# Binding energy and effective range of a model Li⁻ ion from its photodetachment cross section

## The data

**Lecturer:** The table lists cross sections $\sigma$ for the detachment of one electron from Li⁻ at six photon energies. The values were made for this exercise and rounded as data are, so whatever we infer from them belongs to a model ion. The unit is $1\ \mathrm{Mb}=10^{-18}\ \mathrm{cm^2}$.

| Point $i$ | Photon energy (eV) | $\sigma_i$ (Mb) |
|---|---|---|
| 1 | 0.75 | 23.3 |
| 2 | 0.90 | 40.8 |
| 3 | 1.10 | 52.0 |
| 4 | 1.40 | 50.4 |
| 5 | 1.80 | 45.6 |
| 6 | 2.20 | 37.7 |

Each cross section has an independent relative standard error $\varepsilon=$ 2 %. In addition, all six share a calibration factor with a relative standard error $\eta=$ 5 %, independent of the other errors. The photon energies are taken as free of error. We want the binding energy $E$ of the detached electron, which is the electron affinity of the neutral atom, and the effective range $\rho$ of the bound state, each with its error.

**Student:** None of these points lies at threshold, and I have no potential to put into the Schrödinger equation. How can the table fix a binding energy?

**Lecturer:** Through the tail of the wave function, whose decay constant is set by $E$. We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are then in Bohr radii $a_0$, cross sections in $a_0^2$, and energies, including the photon energy $\omega$, in hartrees of 27.211 eV. The fine-structure constant is $\alpha$. The model has four premises.

1. The nucleus is fixed. The light is weak and linearly polarised along $z$, and it acts in first order through the electric dipole operator in the length form.
2. The electron is bound by a short-range force in an s orbital $\chi=u(r)Y_{00}/r$, with $u\to Ne^{-\kappa r}$ at large $r$, where $\kappa=\sqrt{2E}$ and $N>0$.
3. In the dipole integral this tail replaces $u$ at all radii.
4. The neutral atom is left in its ground state, and the electron leaves in a free p wave of wave number $k$, so that $\omega=E+k^2/2=(\kappa^2+k^2)/2$.

## From the tail to the cross section

**Lecturer:** The operator $z$ connects an s orbital to the p wave with $m=0$. Normalised per unit energy, that wave is $f=\sqrt{2k/\pi}\,j_1(kr)Y_{10}$, where $j_l$ is a spherical Bessel function. The golden rule gives

$$\sigma=4\pi^2\alpha\,\omega\,|M|^2,\qquad M=\langle f|z|\chi\rangle=\sqrt{\frac{2k}{3\pi}}\int_0^\infty r^2j_1(kr)\,u(r)\,dr,$$

where I have used $\langle Y_{10}|\cos\theta|Y_{00}\rangle=1/\sqrt3$. For the radial integral, start from $\int_0^\infty r\,j_0(kr)e^{-\kappa r}dr=1/(\kappa^2+k^2)$ and differentiate with respect to $k$. Since $j_0'=-j_1$,

$$\int_0^\infty r^2j_1(kr)\,e^{-\kappa r}dr=\frac{2k}{(\kappa^2+k^2)^2}.\tag{1}$$

Hence $|M|^2=8N^2k^3/[3\pi(\kappa^2+k^2)^4]$, and with $\omega$ from premise 4,

$$\sigma=\frac{16\pi}{3}\,\alpha\,N^2\frac{k^3}{(\kappa^2+k^2)^3}.\tag{2}$$

**Student:** But normalising $Ne^{-\kappa r}$ gives $N^2=2\kappa$. Then $E$ determines everything, and no room is left for a second parameter.

**Lecturer:** That is the zero-range model, in which the tail is the whole orbital. Premise 3 asks for less, because it concerns the dipole integral. There the weight $r^2j_1(kr)$ vanishes as $r^3$ at the origin. The normalisation integral has no such weight, so in it we keep the actual $u$. The effective range measures how far the squared orbital falls short of the squared tail:

$$\rho=2\int_0^\infty\left(e^{-2\kappa r}-\frac{u^2}{N^2}\right)dr=\frac1\kappa-\frac{2}{N^2}.\tag{3}$$

The last step uses $\int_0^\infty u^2dr=1$. Solving for the amplitude gives $N^2=2\kappa/(1-\kappa\rho)$. With the unit of area written out, and $\kappa$, $k$ and $\rho$ still in atomic units,

$$\sigma=\frac{32\pi}{3}\,\alpha a_0^2\,\frac{\kappa k^3}{(1-\kappa\rho)(\kappa^2+k^2)^3}.\tag{4}$$

Your zero-range result is the case $\rho=0$. A finite range multiplies it by the constant $B=1/(1-\kappa\rho)$.

**Student:** You derived that for one electron. If Li⁻ has two equivalent outer electrons and either can absorb the photon, I want a factor 2 in front.

**Lecturer:** Then let us do the calculation with two. Model the ion as an inert core plus two electrons in a singlet. Their spatial function $\Psi(r_1,r_2)$ is normalised and symmetric, and we take it to depend on the two radii and on no angle. Let $\phi$ be the real, normalised s orbital of the electron that stays in the neutral atom. The final state is $[\phi(1)f(2)+f(1)\phi(2)]/\sqrt2$. Its two terms contribute equally, so

$$M=\sqrt2\,\langle\phi(1)f(2)|z_1+z_2|\Psi\rangle .$$

The $z_1$ term vanishes, because the p wave $f(2)$ is integrated against a function that does not depend on the direction of electron 2. The $z_2$ term equals $\langle f|z|\chi\rangle$ with

$$\chi(r)=\sqrt2\int\phi(r')\,\Psi(r',r)\,d^3r'.$$

If $N$ denotes the tail amplitude of this $\chi$, equation (2) holds unchanged. For two electrons in the same orbital $\psi$ we get $\chi=\sqrt2\,\langle\phi|\psi\rangle\,\psi$, so $N^2$ is $2|\langle\phi|\psi\rangle|^2$ times the squared tail amplitude of $\psi$. Your factor is already inside $N^2$. For the two-electron ion we adopt $\rho=1/\kappa-2/N^2$ as the definition of the effective range, and equation (4) then holds with no further factor.

## Inverting the data

**Student:** Then I can do without a fit. In terms of the photon energy, equation (2) reads

$$\sigma=\frac{2\pi}{3}\,\alpha N^2\,\frac{[2(\omega-E)]^{3/2}}{\omega^3}.\tag{5}$$

The derivative of $\ln\sigma$ is $3/[2(\omega-E)]-3/\omega$, which vanishes at $\omega=2E$. The largest entry is at 1.10 eV, so $E$ is 0.55 eV.

**Lecturer:** The maximum does lie at $\omega=2E$, where $k=\kappa$, and its height is

$$\sigma_{\max}=\frac{4\pi}{3}\,\frac{\alpha a_0^2}{\kappa^2(1-\kappa\rho)}.\tag{6}$$

But the second derivative of $\ln\sigma$ there is $-3/(4E^2)$. To second order in a displacement $\Delta\omega$, the logarithm falls by $\tfrac38(\Delta\omega/E)^2$. It takes a relative displacement $\Delta\omega/(2E)=\sqrt{2\varepsilon/3}$, or 12 %, to lower the curve by one standard error. Points 3 and 4 differ by 3.1 %, and the standard error of that difference is $\sqrt2\,\varepsilon=$ 2.8 %. Had point 4 come out higher, your method would have given 0.70 eV.

We can use all six points by turning equation (5) into a straight line:

$$y\equiv\left(\frac{3\sigma\omega^3}{2\pi\alpha}\right)^{2/3}=b\,(\omega-E),\qquad b=2N^{4/3}.\tag{7}$$

Each $y_i$ is computed from the data with no unknown in it. The line crosses the energy axis at $E$, and its slope gives $N$.

**Student:** Multiplying by $\omega^3$ and taking a power changes the errors. The six $y_i$ cannot count equally.

**Lecturer:** They get weights. We work to first order in the errors throughout. A relative change $\xi_i=\delta\sigma_i/\sigma_i$ produces $\delta y_i=\tfrac23y_i\xi_i$. The independent standard error of $y_i$ is therefore $\tfrac23\varepsilon y_i$, and its weight is $w_i=(\tfrac23\varepsilon y_i)^{-2}$. We minimise

$$Q=\sum_i w_i\,[\,y_i-b(\omega_i-E)\,]^2 .$$

Define

$$W=\sum_i w_i,\qquad \bar\omega=\frac1W\sum_i w_i\omega_i,\qquad \bar y=\frac1W\sum_i w_iy_i,\qquad S=\sum_i w_i(\omega_i-\bar\omega)^2 .$$

When the line is written about $\bar\omega$, the conditions on its height and slope separate, since $\sum_i w_i(\omega_i-\bar\omega)=0$. The best height at $\bar\omega$ is $\bar y$, and

$$b=\frac1S\sum_i w_i(\omega_i-\bar\omega)\,y_i,\qquad E=\bar\omega-\frac{\bar y}{b},\qquad \rho=\frac{1}{\sqrt{2E}}-2\left(\frac2b\right)^{3/2}.\tag{8}$$

The last formula is equation (3) with $N^2=(b/2)^{3/2}$.

The data give $\bar\omega=$ 0.03035, $\bar y=$ 0.01709 and $b=$ 2.234 in atomic units. It follows that $E=$ 0.6177 eV, $\kappa=$ 0.2131, $N^2=$ 1.18 and $\rho=$ 3.00 $a_0$. The enhancement over the zero-range cross section is $B=$ 2.77. Putting these parameters back into equation (4) gives the last column here.

| Point $i$ | $y_i$ (atomic units) | Given $\sigma_i$ (Mb) | Fitted $\sigma_i$ (Mb) |
|---|---|---|---|
| 1 | 0.0109 | 23.3 | 23.1 |
| 2 | 0.0228 | 40.8 | 41.7 |
| 3 | 0.0401 | 52.0 | 51.0 |
| 4 | 0.0636 | 50.4 | 51.2 |
| 5 | 0.0983 | 45.6 | 44.7 |
| 6 | 0.1294 | 37.7 | 37.9 |

The minimum of $Q$ is 3.9. For six points and two fitted parameters its expected value is 4, so the scatter is consistent with the stated errors. The fitted curve peaks at 1.24 eV, a vacuum wavelength of 1004 nm, and equation (6) gives it a height of 52.2 Mb. A zero-range ion with the same binding energy would peak at 18.9 Mb.

Putting the fitted $E=$ 0.6177 eV and $\rho=$ 3.00 $a_0$ back into equation (4) gives the upper curve in the figure, which follows the six given cross sections; the lower curve has the same $E$ and $\rho=0$. Both rise from threshold at $\omega=E$ to a broad maximum at $2E$, and they differ only by the constant factor $B=$ 2.77. The shape of the curve thus fixes the binding energy, and its height then fixes the effective range.

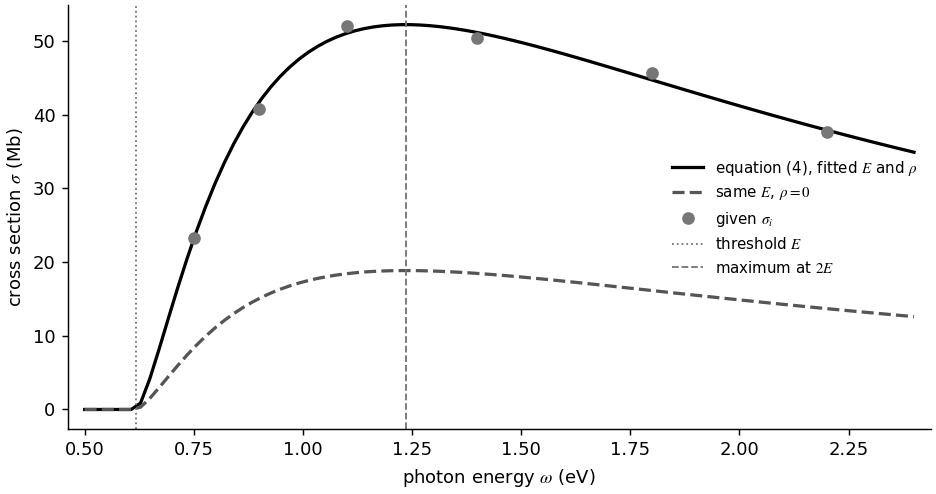

## How the errors carry through

**Student:** You quote $E$ to four decimals from data whose calibration is uncertain by 5 %. Why isn't $E$ uncertain by the same fraction?

**Lecturer:** To find out, vary equation (8). The weights may be held fixed, because their changes multiply the residuals, which are themselves of first order. The slope changes by

$$\frac{\delta b}{b}=\sum_i g_i\xi_i,\qquad g_i=\frac{2w_iy_i(\omega_i-\bar\omega)}{3bS}.$$

The binding energy changes by $\delta E=(\bar y/b)(\delta b/b)-\delta\bar y/b$, with $\delta\bar y=\sum_i w_i\,\delta y_i/W$. That is,

$$\delta E=\sum_i c_i\xi_i,\qquad c_i=\frac{\bar y}{b}\,g_i-\frac{2w_iy_i}{3bW}.\tag{9}$$

For the effective range, $\delta(1/\kappa)=-\delta E/\kappa^3$ and $\delta(N^2)/N^2=\tfrac32\,\delta b/b$. Equation (3) then gives

$$\delta\rho=\sum_i d_i\xi_i,\qquad d_i=\frac{3g_i}{N^2}-\frac{c_i}{\kappa^3}.\tag{10}$$

These coefficients convert any small pattern of relative errors into shifts of the parameters.

| Point $i$ | $g_i$ | $c_i$ (meV) | $d_i$ ($a_0$) |
|---|---|---|---|
| 1 | -0.142 | -95.1 | 0.001 |
| 2 | 0.066 | -17.6 | 0.235 |
| 3 | 0.139 | 11.2 | 0.312 |
| 4 | 0.184 | 27.1 | 0.365 |
| 5 | 0.202 | 34.8 | 0.381 |
| 6 | 0.217 | 39.6 | 0.400 |

A calibration error makes all the $\xi_i$ equal, so we need the column sums. The formula for $b$ in equation (8) gives $\sum_i g_i=2/3$. Therefore

$$\sum_i c_i=\frac{2\bar y}{3b}-\frac{2\bar y}{3b}=0,\qquad \sum_i d_i=\frac{2}{N^2}=\frac1\kappa-\rho .$$

The calibration drops out of $E$. This holds beyond first order too: multiplying every $\sigma_i$ by a factor $\lambda$ multiplies every $y_i$ by $\lambda^{2/3}$ and every weight by $\lambda^{-4/3}$. That leaves $E$ and $Q$ unchanged and turns $N^2$ into $\lambda N^2$.

**Student:** Then $\rho$ must take the whole calibration error, and it also contains $E$ through $\kappa$. You cannot treat the two results as independent.

**Lecturer:** Equations (9) and (10) keep that dependence, since both are written in the same $\xi_i$. Independent contributions add in the variance, so the standard errors $s_E$ and $s_\rho$ and the covariance are given by

$$s_E^2=\varepsilon^2\sum_i c_i^2,\qquad s_\rho^2=\varepsilon^2\sum_i d_i^2+\left(\frac{2\eta}{N^2}\right)^2,\qquad \operatorname{cov}(E,\rho)=\varepsilon^2\sum_i c_id_i .\tag{11}$$

The calibration adds nothing to the covariance, because $\sum_i c_i=0$.

We obtain $s_E=$ 2.3 meV. The point nearest threshold supplies 70 % of that variance, while the two terms of its coefficient $d_1$ nearly cancel. For $\rho$, the independent errors contribute 0.015 $a_0$ and the calibration contributes 0.085 $a_0$, which combine to $s_\rho=$ 0.086 $a_0$. The correlation coefficient $\operatorname{cov}(E,\rho)/(s_Es_\rho)$ is 0.078. The largest contribution to the error of $E$ thus comes from the lowest point, and the largest contribution to the error of $\rho$ comes from the calibration.

**Student:** Equation (4) has the same shape for every $\rho$. So a zero-range ion with a wrong calibration would fit the table just as well.

**Lecturer:** It would give the same $Q$. The evidence for a finite range lies in the absolute scale. To get $\rho=0$, all six cross sections would have to be too high by the factor $B=$ 2.77, against a stated calibration error of 5 %.

The same argument applies to your factor 2. Had we put it in front of equation (4), we would have read half as large a squared amplitude from the same line. We would have reported an effective range of $1/\kappa-4/N^2=$ 1.31 $a_0$, with the same $E$ and the same $Q$. The fit cannot choose between the two conventions, so a value of $\rho$ has to be quoted together with its definition.

## Testing the premises

**Student:** I can test the absolute scale with the Thomas–Reiche–Kuhn sum rule. The oscillator strength up to a photon energy $\omega$ is the integral of $\sigma/(2\pi^2\alpha)$. With $d\omega=k\,dk$ and $x=k/\kappa$, equation (4) gives

$$F=\frac{16B}{3\pi}\int_0^x\frac{t^4\,dt}{(1+t^2)^3}=\frac{2B}{3\pi}\left[3\arctan x-\frac{x(3+5x^2)}{(1+x^2)^2}\right].$$

As $x\to\infty$ this tends to $B$. Your fit has an oscillator strength of 2.77, and the model has two active electrons.

**Lecturer:** For $\rho=0$ your sum is 1, as the rule requires for one electron, which checks the prefactor $32\pi/3$. For finite $\rho$ it is $B=N^2/(2\kappa)$, the squared norm of the tail continued to the origin. Premise 3 put that function into the dipole integral.

Now suppose the two electrons are in the ground state of a Hamiltonian with local potentials. Their oscillator strengths are then non-negative and add up to 2. With our parameters, $F$ reaches 2 at a photon energy of 22 eV, so equation (4) cannot describe such an ion over any interval that runs from threshold to beyond that energy. At the last point of our table $F$ is 0.61, so the sum rule is not violated in the interval we fitted.

**Student:** Premise 3 could still distort the cross section inside that interval, and equation (11) has no term for it.

**Lecturer:** We can calculate the distortion for an assumed interior. Take a one-electron orbital that has the same tail and vanishes at the origin,

$$u=N\left(e^{-\kappa r}-e^{-\beta r}\right),\qquad \beta>\kappa,$$

and keep the free p wave. The integral in equation (3) gives $\rho=4/(\kappa+\beta)-1/\beta$, which is the quadratic $\rho\beta^2-(3-\kappa\rho)\beta+\kappa=0$. For our fitted $\kappa$ and $\rho$, the root that exceeds $\kappa$ is $\beta=$ 0.683.

Apply equation (1) to each exponential. The cross section becomes that of equation (4) multiplied by $1+h$, where

$$h=\left[1-\left(\frac{\kappa^2+k^2}{\beta^2+k^2}\right)^2\right]^2-1 .$$

This runs from −2.7 % at point 1 to −15 % at point 6. Suppose the ion had this orbital and we nevertheless fitted the straight line. Setting $\xi_i=h_i$ in equations (9) and (10) shows that, to first order in $h$, the fitted $E$ would be off by −9.2 meV and the fitted $\rho$ by −0.15 $a_0$. Both shifts are larger in magnitude than the corresponding standard errors.

**Student:** Wouldn't such a distortion show up in the residuals?

**Lecturer:** The part of it that the line cannot absorb would. The weighted sum of squares of the changes $\delta y_i=\tfrac23y_ih_i$ is $\sum_i h_i^2/\varepsilon^2$. The change of height absorbs $W(\delta\bar y)^2$ of it, and the change of slope absorbs $S(\delta b)^2$. The expected minimum of $Q$ therefore rises by

$$\Delta Q=\frac{1}{\varepsilon^2}\sum_i h_i^2-W(\delta\bar y)^2-S(\delta b)^2,$$

which is 11 for this interior. We would expect a minimum of 15, and our table gave 3.9. But a distortion whose $\delta y_i$ are linear in $\omega_i$ is absorbed completely: it moves the parameters and has $\Delta Q=0$. A small $Q$ therefore does not prove the premises, and the errors of equation (11) are conditional on them.

Under premises 1 to 4, applied from 0.75 to 2.20 eV, and with $\rho$ defined as $1/\kappa-2/N^2$, the data give the model Li⁻ ion a binding energy $E=$ (0.6177 ± 0.0023) eV and an effective range $\rho=$ (3.00 ± 0.09) $a_0$.